# Linewidth of a surface resonance from two height scans

**Problem class.** You know a near field as a function of height at two frequencies, one on a resonance and one beside it. How wide is the resonance?

Here a thick, flat SiC crystal at 600 K radiates into otherwise empty space. The thermal energy density above it was calculated from fluctuating currents in the crystal, whose lattice vibration is modelled as a single damped oscillator. Panel (a) is at the peak of the surface resonance, panel (b) on its upper flank. No spectrum is drawn.

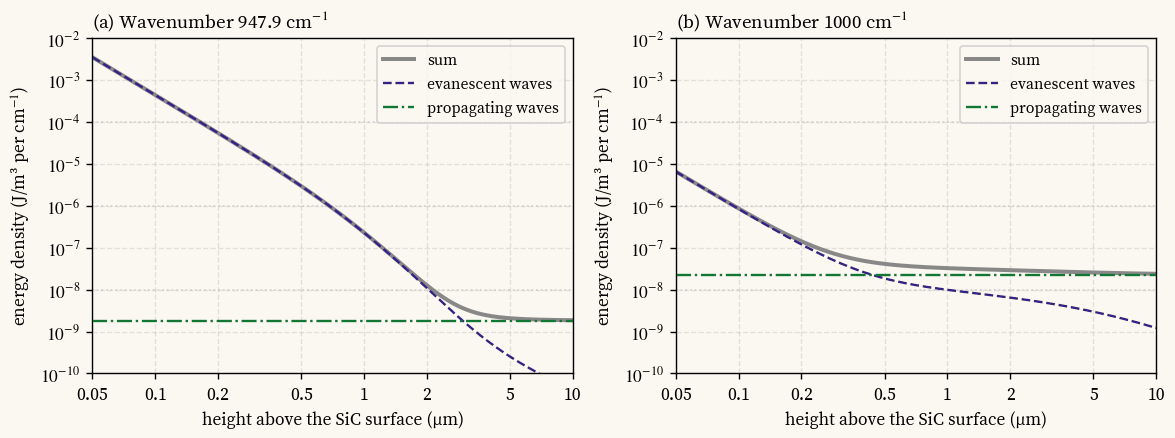

**Step 1: Choose the height.** Very close to the surface, the evanescent energy density is a material response multiplied by $1/d^3$, where $d$ is the height. At equal heights the $1/d^3$ cancels in a ratio, and only the material is left. The test is that doubling $d$ should divide the density by eight. Follow the dashed curves from 0.05 to 0.1 µm: both pass, so use the left edge.

**Step 2: Take the ratio.** In (b) the dashed curve starts near $6.5\times10^{-6}$ J/m³ per cm$^{-1}$. Read the start of the dashed curve in (a) and divide. You should get $R\approx540$, give or take some ten per cent.

**Step 3: Turn the ratio into a width.** A weakly damped resonance has a Lorentzian line. With full width at half maximum $\Gamma$ and distance $\delta$ from the peak,

$$R\approx1+\left(\frac{2\delta}{\Gamma}\right)^2 .$$

The panel titles give $\delta=52.1$ cm$^{-1}$, so

$$\Gamma\approx\frac{2\times52.1}{\sqrt{539}}\approx4.5\ \text{cm}^{-1}.$$

The square root halves the relative reading error, to about 5 %.

**Step 4: Refine.** Two slow variations were left out. The mean thermal energy per mode is 9 % higher at 947.9 than at 1000 cm$^{-1}$, and the exact oscillator formula adds about 5 % to the ratio. Together they raise $\Gamma$ by 7 %, to 4.8 cm$^{-1}$. That is the damping put into the model, a room-temperature value; real SiC at 600 K should have a broader line.

**Where the recipe fails.** Repeat step 2 with the dashed curves at 1 µm. The ratio is now only a little over 20, and step 3 would return a width above 20 cm$^{-1}$, though the damping is the same. The test from step 1 gives the warning: from 1 to 2 µm the density falls about twentyfold in (a), but by less than half in (b). In (a), the surface waves that reach this high resonate at slightly lower frequencies, so 947.9 cm$^{-1}$ is no longer the peak. In (b), the gentle shelf comes from waves that travel freely inside the crystal and are totally reflected at its surface, with tails that fade slowly into the vacuum. They don't belong to the resonance. The ratio no longer compares the peak and flank of one line.